When several sets of valleys share the conduction electrons, the set with the lowest edge need not hold the most. Each set also offers a number of states, and at finite temperature that number can be expressed as an energy. For non-degenerate electrons in parabolic valleys, the population of a set is proportional to $N\,e^{-E/kT}$, where $E$ is its edge measured from the $\Gamma$ edge, $N$ its effective density of states with all its valleys counted, $k$ Boltzmann's constant and $T$ the temperature. With $N_\Gamma$ the value for $\Gamma$, define

$$F = E - kT\ln\frac{N}{N_\Gamma}.$$

The set with the lowest $F$ holds the most electrons, and differences in $F$ give the population ratios directly.

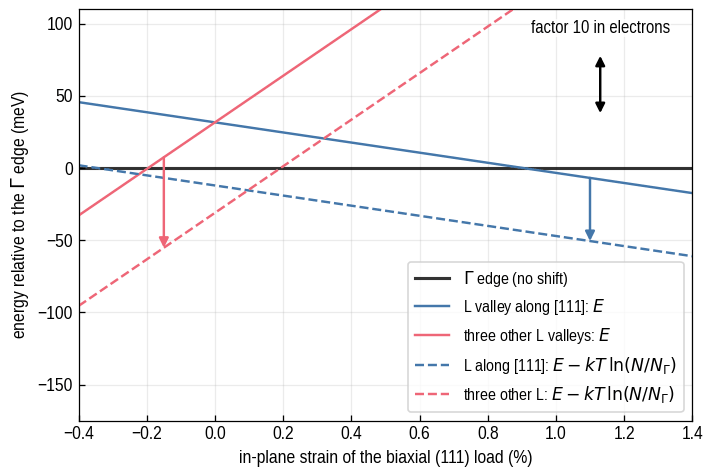

The figure applies this to a model of a germanium-like crystal with 10.1 % tin, under biaxial strain in the (111) plane, with band edges linear in strain and $T = 200$ K. The strain separates the L valley along [111] from the other three, so three reservoirs compete.

Compare them first by energy, using the solid lines. Each reservoir has its own range: the three equivalent L valleys lie lowest under sufficient compression, $\Gamma$ in the middle, and the single L valley at large tension. The two places where a coloured solid line cuts the black one bound the range in which $\Gamma$ is the lowest conduction edge.

Now compare them by population, using the dashed lines and the black line, which needs no shift. Follow the lowest of these three from left to right. It is salmon, then blue, and never black. Throughout the strain range drawn, one of the L sets holds more electrons than $\Gamma$, even where $\Gamma$ has the lowest edge.

Zero strain shows how strong the effect is. All four L valleys lie about 32 meV above $\Gamma$, the largest lead that $\Gamma$ has anywhere in the figure. The black double arrow, about 40 meV long, converts vertical distances into population ratios. The salmon dashed line lies about 31 meV below the black line, so the three valleys together hold $10^{31/40} \approx 6$ times as many electrons as $\Gamma$. The same reading for the blue dashed line gives a factor of about 2. The share left in $\Gamma$ is therefore about $1/(1+6+2)$, or 11 %.

The coloured arrows show what each L set gains from its states. Both gains contain the larger density-of-states mass of an L valley; the salmon one also contains the threefold count, which accounts for the difference in length, $kT\ln 3 \approx 19$ meV. Strain moves the edges but leaves these lengths unchanged. Temperature scales both in proportion to $T$, because $N/N_\Gamma$ depends only on the masses and the number of valleys.

This scaling tells us when $\Gamma$ can win by population too. Keep the band edges and masses fixed and let $T$ fall. The dashed lines rise towards their solid partners, and their crossing point travels along a straight line, at a rate proportional to the change in $T$. It starts at the dashed crossing drawn for 200 K and ends, at $T = 0$, at the crossing of the two coloured solid lines. Let $h_s$ be the height of the solid crossing above the black line and $h_d$ the depth of the dashed crossing below it. The moving point reaches the black line at

$$T^* = 200\ \text{K}\times\frac{h_s}{h_s+h_d}.$$

With the two distances read from the figure, $T^*$ comes out near 130 K. There, at one particular strain, the three reservoirs hold a third of the electrons each. Below $T^*$ a range of strain opens in which $\Gamma$ is the most populated of the three, and it widens on further cooling towards the range set by the solid lines. In a real alloy the gaps also change with temperature, which would shift $T^*$.

The two comparisons serve different purposes. The solid lines decide whether the lowest conduction edge is at $\Gamma$; the dashed lines decide which reservoir the electrons mostly occupy.

A run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
